# Induced codeposition through a mixed-metal surface intermediate

A reluctant metal M reaches the deposit only through an adsorbed intermediate that it forms with a complex N of the inducing metal. The steady deposition rate of M follows from three steps in series: transport, adsorption on free sites, and reduction of the intermediate.

## 1. Premises and conventions

Rates are counted positive towards the cathode, in moles per unit electrode area and time.

1. **Transport.** M crosses a stagnant layer of thickness $d$ by diffusion alone, with constant diffusivity $D$. The bath beyond the layer is mixed at concentration $c_b$. M does not react inside the layer. Its concentration at the electrode is $c_s$.
2. **Adsorption.** M and N form the intermediate irreversibly on free sites. With $\theta$ the fraction of sites occupied, the rate is $a\,c_s(1-\theta)$, where $a=k_1c_N$.
3. **Reduction.** The intermediate is reduced to M at the rate $k_2\theta$. This step frees the site and releases N at the electrode. The constant $k_2$ is the rate at full coverage.
4. **Induction.** M has no other path into the deposit, and the intermediate has no other fate.
5. **Excess N.** The concentration $c_N$ at the electrode equals its bulk value. Section 7 replaces this premise by a bound.
6. **Fixed conditions.** Potential and temperature are constant, so $k_1$ and $k_2$ are constants. All parameters are positive and finite.

Units: $a$ is a velocity, $k_2$ is a molar rate per area, and $k_1$ is a velocity per concentration.

For molybdate and a nickel-citrate complex, the model takes the steps

$$\mathrm{MoO_4^{2-}+NiCit^-+2H_2O+2e^-\to[NiCitMoO_2]^-_{ads}+4OH^-}$$

$$\mathrm{[NiCitMoO_2]^-_{ads}+2H_2O+4e^-\to Mo+NiCit^-+4OH^-}$$

Here Cit is the citrate ion of charge $-3$. Both steps balance in atoms and charge. Their sum uses six electrons per Mo and returns the nickel complex.

## 2. Balances at steady state

Let $y$ be the distance from the electrode. Without reaction in the layer, steady diffusion obeys $D\,c''(y)=0$. The profile is therefore linear between $c(0)=c_s$ and $c(d)=c_b$, and the flux towards the electrode is $D(c_b-c_s)/d$.

At steady state neither dissolved M nor the intermediate accumulates. One rate $v$ passes through all three steps:

$$v=\frac{D(c_b-c_s)}{d}=a\,c_s(1-\theta)=k_2\theta. \tag{1}$$

The first and last expressions give

$$c_s=c_b-\frac{vd}{D},\qquad \theta=\frac{v}{k_2}. \tag{2}$$

Insert both into the adsorption rate:

$$v=a\left(c_b-\frac{vd}{D}\right)\left(1-\frac{v}{k_2}\right). \tag{3}$$

Expand the product:

$$v=ac_b-\frac{ac_b}{k_2}v-\frac{ad}{D}v+\frac{ad}{Dk_2}v^2.$$

Collect powers of $v$:

$$\boxed{\frac{ad}{Dk_2}v^2-\left[1+\frac{ad}{D}+\frac{ac_b}{k_2}\right]v+ac_b=0} \tag{4}$$

## 3. Three ceilings

Define

$$v_A=ac_b,\qquad v_L=\frac{Dc_b}{d},\qquad v_R=k_2.$$

- $v_A$ is the adsorption rate at bulk concentration on an empty surface.
- $v_L$ is the diffusion flux when $c_s=0$.
- $v_R$ is the reduction rate when $\theta=1$.

Division of (3) by $v_A$ gives

$$\frac{v}{v_A}=\left(1-\frac{v}{v_L}\right)\left(1-\frac{v}{v_R}\right). \tag{5}$$

The first factor is $c_s/c_b$, and the second is the free-site fraction. With

$$S=\frac1{v_A}+\frac1{v_L}+\frac1{v_R},$$

equation (5) becomes

$$\frac{v^2}{v_Lv_R}-Sv+1=0. \tag{6}$$

This is (4) divided by $ac_b$.

## 4. Which root is physical

Let $m=\min(v_L,v_R)$ and $M_+=\max(v_L,v_R)$. Consider

$$f(v)=v_A\left(1-\frac{v}{v_L}\right)\left(1-\frac{v}{v_R}\right)-v.$$

Its zeros are the roots of (6). At the relevant points,

$$f(0)=v_A>0,\qquad f(m)=-m<0,\qquad f(M_+)=-M_+<0.$$

The coefficient of $v^2$ is positive, so $f\to+\infty$ as $v\to\infty$. By continuity one root lies in $(0,m)$ and another lies above $M_+$. A quadratic has no further roots.

The larger root exceeds both $v_L$ and $v_R$. By (2) it would require $c_s<0$ and $\theta>1$, so it is excluded. The smaller root gives $0<c_s<c_b$ and $0<\theta<1$. Hence

$$\boxed{0<v<\min\left(k_2,\frac{Dc_b}{d}\right)} \tag{7}$$

Both factors in (5) then lie between 0 and 1, so $v<v_A$ as well. This third bound expresses induction: as $c_N\to0$, $a\to0$ and therefore $v\to0$, although M is still present in the bath.

For the explicit root, divide (6) by $v^2$ and put $q=1/v$:

$$q^2-Sq+\frac1{v_Lv_R}=0.$$

The smaller $v$ belongs to the larger $q$. Thus

$$v=\frac{2}{S+\sqrt{S^2-4/(v_Lv_R)}}. \tag{8}$$

The discriminant is positive, since

$$S^2-\frac4{v_Lv_R}=\left(\frac1{v_L}-\frac1{v_R}\right)^2+\frac2{v_A}\left(\frac1{v_L}+\frac1{v_R}\right)+\frac1{v_A^2}. \tag{9}$$

Equation (6) also gives $Sv=1+v^2/(v_Lv_R)$. The last term lies between 0 and 1 by (7), so

$$\frac1S<v<\frac2S. \tag{10}$$

Adding reciprocal ceilings as if they were series resistances therefore underestimates $v$, by a factor less than 2.

## 5. Limits

**Fast transport.** Let $v_L\to\infty$ with the other ceilings fixed. Equation (5) becomes linear:

$$v\to\frac{1}{1/v_A+1/v_R}=\frac{ac_bk_2}{k_2+ac_b}.$$

**Fast reduction.** Let $v_R\to\infty$ with the other ceilings fixed. The coverage tends to zero, and

$$v\to\frac{1}{1/v_A+1/v_L}=\frac{ac_b}{1+ad/D}.$$

**Fast adsorption.** Let $v_A\to\infty$ at fixed $v_L,v_R$. Since $M_+\ge m$, one has $1-v/M_+\ge1-v/m>0$. Equation (5) then gives

$$\left(1-\frac vm\right)^2\le\frac v{v_A}<\frac m{v_A}.$$

Therefore

$$m\left(1-\sqrt{\frac m{v_A}}\right)<v<m, \tag{11}$$

and $v\to m$. The bound (7) is approached as closely as desired, but it is not reached at finite $v_A$.

The way $v$ approaches $m$ depends on the two ceilings. If they differ, write (5) as

$$1-\frac vm=\frac{v/v_A}{1-v/M_+}.$$

Insert $v\to m$ on the right to obtain the leading term:

$$1-\frac vm\sim\frac m{v_A}\,\frac{M_+}{M_+-m}.$$

If they are equal, (5) reads $(1-v/m)^2=v/v_A$, and the leading term is

$$1-\frac vm\sim\sqrt{\frac m{v_A}}.$$

With equal ceilings, the shortfall decays as the inverse square root of $c_N$. With unequal ceilings, it decays as the inverse first power.

## 6. Which step controls the rate

Let $p=v/v_L$, and recall $\theta=v/v_R$. The logarithm of (5) is

$$\ln v-\ln v_A=\ln(1-p)+\ln(1-\theta).$$

For small changes of the ceilings, $dp=p\,(d\ln v-d\ln v_L)$ and $d\theta=\theta\,(d\ln v-d\ln v_R)$. Differentiation and collection of the terms in $d\ln v$ give

$$\left[1+\frac p{1-p}+\frac\theta{1-\theta}\right]d\ln v
=d\ln v_A+\frac p{1-p}\,d\ln v_L+\frac\theta{1-\theta}\,d\ln v_R.$$

Multiply by $(1-p)(1-\theta)$. The bracket becomes

$$(1-p)(1-\theta)+p(1-\theta)+\theta(1-p)=1-p\theta.$$

The control coefficients $C_i=\partial\ln v/\partial\ln v_i$, each taken with the other ceilings fixed, are

$$C_A=\frac{(1-p)(1-\theta)}{1-p\theta},\quad
C_L=\frac{p(1-\theta)}{1-p\theta},\quad
C_R=\frac{\theta(1-p)}{1-p\theta}. \tag{12}$$

All three are positive, and $C_A+C_L+C_R=1$. Raising any one ceiling raises $v$.

The reaction orders follow from the definitions of the ceilings:

| Quantity varied alone | Ceilings changed | Logarithmic slope of $v$ |
|---|---|---|
| $c_N$ | $v_A$ | $C_A$ |
| $c_b$ | $v_A$ and $v_L$ | $C_A+C_L=1-C_R$ |
| $d$ | $v_L$, inversely | $-C_L$ |
| $k_2$ | $v_R$ | $C_R$ |

The apparent order in M is below one because the intermediate occupies sites. The apparent order in N is below one because M is depleted and sites are filled.

## 7. What excess N requires

By premise 3, the induced path consumes N at rate $v$ and returns it at rate $v$. Its net demand for N is zero at steady state.

Let a parallel reaction deposit the inducing metal from N at a prescribed rate $v_N>0$. N diffuses with constant diffusivity $D_N$ through the same layer, without reaction there. Its balance is

$$\frac{D_N(c_N-c_{N,s})}{d}=v+v_N-v=v_N,$$

where $c_N$ is now the bulk value. Thus

$$c_{N,s}=c_N(1-\varepsilon),\qquad \varepsilon=\frac{v_Nd}{D_Nc_N}. \tag{13}$$

Take $0<\varepsilon<1$. Depletion replaces $v_A$ by $(1-\varepsilon)v_A$. Let $v'$ be the resulting rate of M.

- Since $C_A>0$, a lower $v_A$ gives $v'<v$.
- A lower rate makes both factors on the right of (5) larger. Hence $v'/[(1-\varepsilon)v_A]>v/v_A$.

Together,

$$(1-\varepsilon)v<v'<v. \tag{14}$$

Depletion therefore lowers the rate by a fraction of $v$ smaller than $\varepsilon$. The ceiling (7) holds for $v'$ too, since depletion of N leaves $v_L$ and $v_R$ unchanged.

## 8. Stability of the steady state

Let $\Gamma$ be the number of moles of sites per unit area. Suppose that the concentration profile in the layer adjusts at once to the coverage. For a given $\theta$, the transport balance

$$\frac{D(c_b-c_s)}d=ac_s(1-\theta)$$

gives $c_s=c_b/[1+(ad/D)(1-\theta)]$. Since $ad/D=v_A/v_L$,

$$\Gamma\frac{d\theta}{dt}=g(\theta)=\frac{v_A(1-\theta)}{1+(v_A/v_L)(1-\theta)}-v_R\theta. \tag{15}$$

The derivative is

$$g'(\theta)=-\frac{v_A}{[1+(v_A/v_L)(1-\theta)]^2}-v_R<0.$$

Also $g(0)>0$ and $g(1)=-v_R<0$. Hence $g$ has one zero in $(0,1)$. Coverage rises below that zero and falls above it, so every initial coverage in $[0,1]$ relaxes to the steady state found above.

## 9. Numerical illustration: dilute molybdate in a nickel-citrate bath

The model bath contains 5 mol m⁻³ molybdate and 500 mol m⁻³ nickel-citrate complex. The following parameters are assumed:

- layer thickness $d$ = 50 µm;
- molybdate diffusivity $D$ = 10⁻⁹ m² s⁻¹;
- complex diffusivity $D_N$ = 5 × 10⁻¹⁰ m² s⁻¹;
- adsorption constant $k_1$ = 1.2 × 10⁻⁷ m⁴ mol⁻¹ s⁻¹;
- reduction constant $k_2$ = 2 × 10⁻⁴ mol m⁻² s⁻¹;
- partial current density of parallel nickel deposition $j_N$ = 50 A m⁻².

**Ceilings.** The definitions give $v_A$ = 3.00 × 10⁻⁴, $v_L$ = 1.00 × 10⁻⁴ and $v_R$ = 2.00 × 10⁻⁴, all in mol m⁻² s⁻¹. Transport sets the lowest ceiling.

**Rate.** Equation (8) gives $v$ = 6.67 × 10⁻⁵ mol m⁻² s⁻¹, which is 66.7 % of the transport ceiling. The coverage is $\theta$ = 0.333, and the molybdate concentration at the electrode is 1.67 mol m⁻³. The rejected root of (6) would give a coverage of 1.50.

Molybdate concentration $c_b$ is varied in the figure for three values of $c_N$, with $d$ = 50 µm, $k_2$ = 2 × 10⁻⁴ mol m⁻² s⁻¹, and $D$ and $k_1$ as listed above. Every rate stays below the ceiling (7) and moves closer to it as $c_N$ increases. The gap is widest at the corner, $c_b$ = 10 mol m⁻³, where the transport and reduction ceilings are equal.

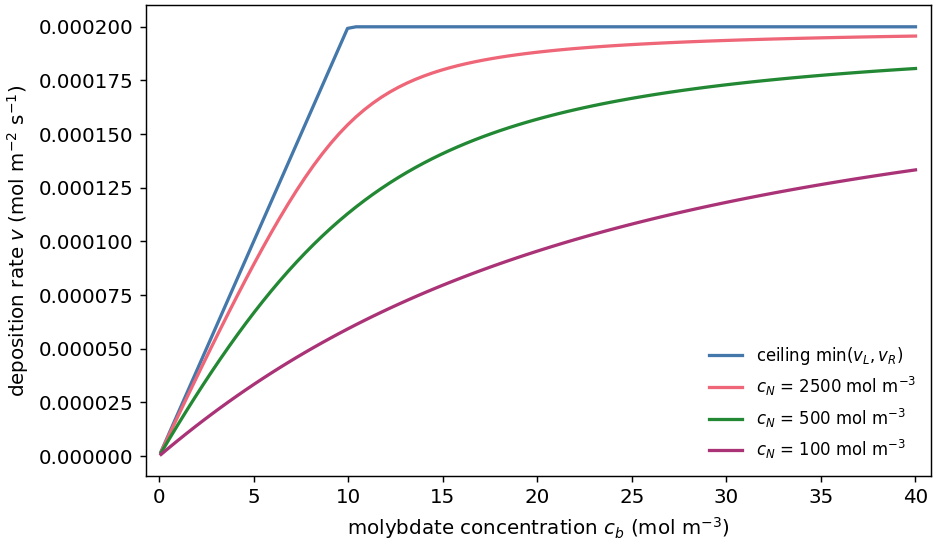

**Control.** The table compares the coefficients (12) with the full solution after one ceiling is doubled.

| Change | Coefficient | New rate / old rate |
|---|---|---|
| $k_1c_N$ doubled | $C_A$ = 0.286 | 1.18 |
| $d$ halved | $C_L$ = 0.571 | 1.35 |
| $k_2$ doubled | $C_R$ = 0.143 | 1.07 |

A thinner layer raises the rate most, as the largest coefficient indicates.

**Depletion of the complex.** With two electrons per Ni, $v_N=j_N/(2F)$ = 2.59 × 10⁻⁴ mol m⁻² s⁻¹. Equation (13) gives $\varepsilon$ = 0.0518. Solving again with $(1-\varepsilon)v_A$ lowers the molybdenum rate by 1.53 %, within the bound (14).

**Deposit.** With depletion included, $v'$ = 6.56 × 10⁻⁵ mol m⁻² s⁻¹. Six electrons per Mo give a partial current density $6Fv'$ = 38.0 A m⁻². If the deposit contains Mo and Ni alone, its molybdenum content is

$$x_{\mathrm{Mo}}=\frac{v'}{v'+v_N},$$

which is 20.2 atomic percent for this model bath.